# Period grading of a multilayer on an ellipsoidal collector

## Statement

A point source sits at one focus of an ellipsoid of revolution and its light is collected at the other. Let $a$ and $b$ be the semi-major and semi-minor axes, $c=\sqrt{a^2-b^2}>0$ half the distance between the foci, and $r_1$, $r_2$ the distances from a mirror point $P$ to the source and to the image. The incidence angle $\theta$ at $P$, measured from the surface normal, obeys

$$\cos^2\theta=\frac{b^2}{r_1r_2}.$$

If refraction in the layers is neglected, first-order Bragg reflection at wavelength $\lambda$ requires the local period

$$d=\frac{\lambda}{2\cos\theta}=\frac{\lambda\sqrt{r_1r_2}}{2b}.$$

In terms of the distance $\varrho$ of $P$ from the axis of revolution, the same period is

$$d(\varrho)=\frac{\lambda}{2}\sqrt{1+\frac{c^2\varrho^2}{b^4}} .$$

The smallest model that yields this period has two reflecting sheets at each mirror point. It is solved below for a La/B$_4$C collector and a Gd source at 6.7 nm, and then compared with a stack of any number of periods.

## Premises and conventions

- The source lies inside the ellipsoid and the light strikes the concave side. The second sheet lies deeper, at a distance $d$ along the outward normal.
- Each sheet stands for one La/B$_4$C layer pair. Both sheets reflect with the same complex amplitude $s\neq0$, which may depend on $\theta$ and on polarization but not on $d$.
- Absorption, refraction and multiple reflection are left out, so the wavelength between the sheets is $\lambda$.
- Near $P$ the sheets are treated as parallel planes and the wave as a plane wave.
- Time dependence is $e^{-i\omega t}$, so an extra path $\Delta$ multiplies an amplitude by $e^{2\pi i\Delta/\lambda}$.

With these premises the two materials enter through $s$ alone, and $s$ drops out of the condition on $d$.

## The two-sheet model and its solution

The wave reflected by the deeper sheet travels the extra path $2d\cos\theta$. Its phase relative to the first wave is

$$\varphi=\frac{4\pi d\cos\theta}{\lambda}.$$

The reflected intensity, relative to the incident one, is therefore

$$I_2=|s|^2\,|1+e^{i\varphi}|^2=4|s|^2\cos^2\frac{\varphi}{2}
=4|s|^2\cos^2\!\left(\frac{2\pi d\cos\theta}{\lambda}\right).$$

For $d>0$ its maxima lie at $2d\cos\theta=m\lambda$ with $m=1,2,\dots$. The first order, $m=1$, gives $d=\lambda/(2\cos\theta)$. One sheet alone would reflect $|s|^2$ and set no condition on $d$, so two is the smallest number of sheets that has a Bragg period.

Two places on the ellipsoid give particularly short closed forms.

**Vertex nearest the source.** Here $r_1=a-c$ and $r_2=a+c$, hence $r_1r_2=b^2$. Incidence is normal and $d=\lambda/2$.

**Equator, the circle $\varrho=b$.** Here $r_1=r_2=a$, hence $\cos\theta=b/a$ and $d=\lambda a/(2b)$.

The worked collector has $a=$ 500 mm and $c=$ 300 mm, so that $b=$ 400 mm and $b/a=4/5$. The equatorial period is then $5/4$ of the period at the vertex. The table adds one point between the two.

| Place | $r_1$ (mm) | $r_2$ (mm) | $\varrho$ (mm) | $\theta$ (degrees) | $d$ (nm) |
|---|---|---|---|---|---|
| Vertex | 200 | 800 | 0 | 0 | 3.35 |
| Intermediate | 300 | 700 | 298 | 29.2 | 3.84 |
| Equator | 500 | 500 | 400 | 36.9 | 4.19 |

## Proof of the geometry

Let $\mathbf e_1$ and $\mathbf e_2$ be the unit vectors that point from the source and from the image to $P$. The ellipsoid is the surface on which the path $L=r_1+r_2$ equals $2a$. Its normal is therefore parallel to

$$\nabla L=\mathbf e_1+\mathbf e_2 .$$

The sum of two unit vectors bisects the angle between them. A ray arriving along $\mathbf e_1$ and leaving along $-\mathbf e_2$ thus obeys the law of reflection, and the angle between $\mathbf e_1$ and $\mathbf e_2$ is $2\theta$.

The triangle formed by $P$ and the two foci has sides $r_1$, $r_2$ and $2c$, with the angle $2\theta$ at $P$. The law of cosines gives

$$\begin{aligned}
4c^2&=r_1^2+r_2^2-2r_1r_2\cos2\theta\\
&=(r_1+r_2)^2-2r_1r_2(1+\cos2\theta)\\
&=4a^2-4r_1r_2\cos^2\theta .
\end{aligned}$$

Since $a^2-c^2=b^2$, it follows that $\cos^2\theta=b^2/(r_1r_2)$. Inserting the positive root into $2d\cos\theta=\lambda$ proves the period formula.

For the radial form, measure $x$ along the axis from the centre, positive towards the source. With $x^2/a^2+\varrho^2/b^2=1$,

$$r_1^2=(x-c)^2+\varrho^2=\left(a-\frac{cx}{a}\right)^2,\qquad
r_1=a-\frac{cx}{a},\qquad r_2=a+\frac{cx}{a}.$$

The product of the distances is

$$r_1r_2=a^2-\frac{c^2x^2}{a^2}
=a^2-c^2\left(1-\frac{\varrho^2}{b^2}\right)
=b^2+\frac{c^2\varrho^2}{b^2}.$$

Division by $b^2$ and a square root give $d(\varrho)$. The period grows steadily from the vertex to the equator.

## Comparison with a stack of $N$ periods

For $N\ge2$ equally spaced sheets with the same amplitude $s$, the intensity is

$$I_N=|s|^2\left|\sum_{j=0}^{N-1}e^{ij\varphi}\right|^2
=|s|^2\,\frac{\sin^2(N\varphi/2)}{\sin^2(\varphi/2)},$$

where the quotient takes its limit $N^2$ when $\varphi$ is a multiple of $2\pi$. By the triangle inequality the sum has modulus at most $N$. Equality requires all terms to have the same phase, which means $e^{i\varphi}=1$. This is the condition found for two sheets. The two-sheet model therefore gives the principal Bragg maxima of the $N$-sheet stack exactly, at every mirror point.

The number of sheets changes the tolerance to a wrong period. Write $F_N=I_N/(N^2|s|^2)$ and let the phase be $\varphi=2\pi+\varepsilon$. The numbers $j=0,\dots,N-1$ have variance $(N^2-1)/12$, so expansion to second order gives

$$F_N=1-\frac{N^2-1}{12}\,\varepsilon^2+O(\varepsilon^4).$$

A period error $\Delta d$ produces $\varepsilon=2\pi\,\Delta d/d$, where $d$ is the correct local period. The leading loss is

$$1-F_N\simeq\frac{\pi^2(N^2-1)}{3}\left(\frac{\Delta d}{d}\right)^2 .$$

A collector coated with the uniform period $\lambda/2$ shows the consequence away from the small-error limit. Its phase is $\varphi=2\pi\cos\theta$, and

$$F_N=\frac{\sin^2(N\pi\cos\theta)}{N^2\sin^2(\pi\cos\theta)} .$$

| Place | $F_2$, uniform period | $F_5$, uniform period | $F_N$, graded period |
|---|---|---|---|
| Vertex | 1 | 1 | 1 |
| Intermediate | 0.849 | 0.219 | 1 |
| Equator | 0.655 | 0 | 1 |

The zero follows from $\cos\theta=4/5$. The five amplitudes are then the five fifth roots of unity, whose sum vanishes. With the graded period all amplitudes are in phase at all three places.

With the uniform period $\lambda/2$ the relative intensity $F_N$ falls from the vertex to the equator, and faster for five sheets than for two, whereas the graded period keeps it at 1 for any $N$. The plot shows $F_N$ against the distance $\varrho$ from the axis for the worked collector, with $a=$ 500 mm and $c=$ 300 mm held fixed.

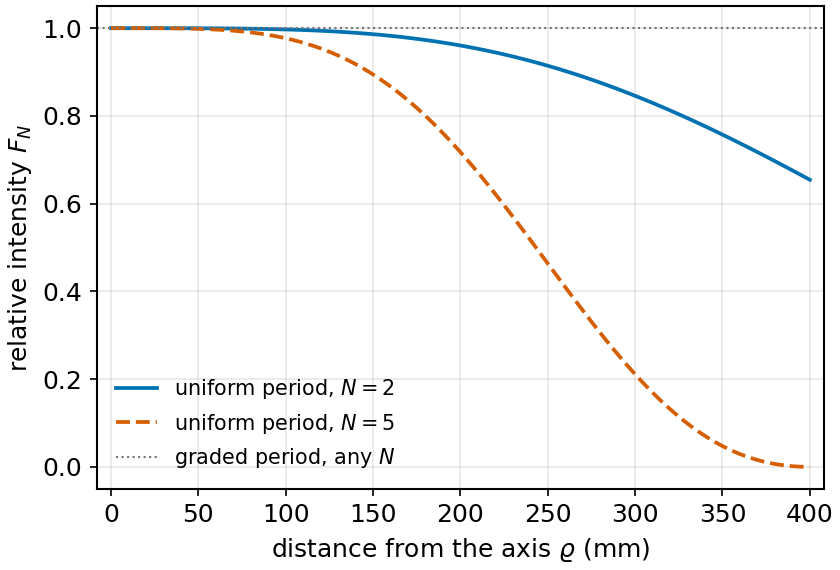

## Comparison with curved sheets

The plane-sheet premise can be checked by using two confocal ellipsoids, with semi-major axes $a$ and $a+\lambda/2$. The path from source to sheet to image is $2a$ on the first and $2a+\lambda$ on the second, at every point. The path difference is exactly one wavelength over the whole collector.

The gradient found above has length $|\nabla L|=2\cos\theta$. A step $d$ along the outward normal therefore changes $L$ by $2d\cos\theta$ to first order in $d$. Setting this change equal to $\lambda$ returns the graded period. In this sense the ideal coating is a family of confocal ellipsoids whose semi-major axes increase in steps of $\lambda/2$.

At the vertex the spacing of the two ellipsoids is $\lambda/2$ without any expansion. At the equator it is

$$\sqrt{\left(a+\frac{\lambda}{2}\right)^2-c^2}-b
=\frac{\lambda a}{2b}\left[1-\frac{\lambda c^2}{4ab^2}+O(\lambda^2)\right].$$

For the worked collector the relative correction $\lambda c^2/(4ab^2)$ is 1.88 × 10⁻⁹. At the equator the plane-sheet period and the confocal spacing thus agree to this relative difference, to leading order in $\lambda$.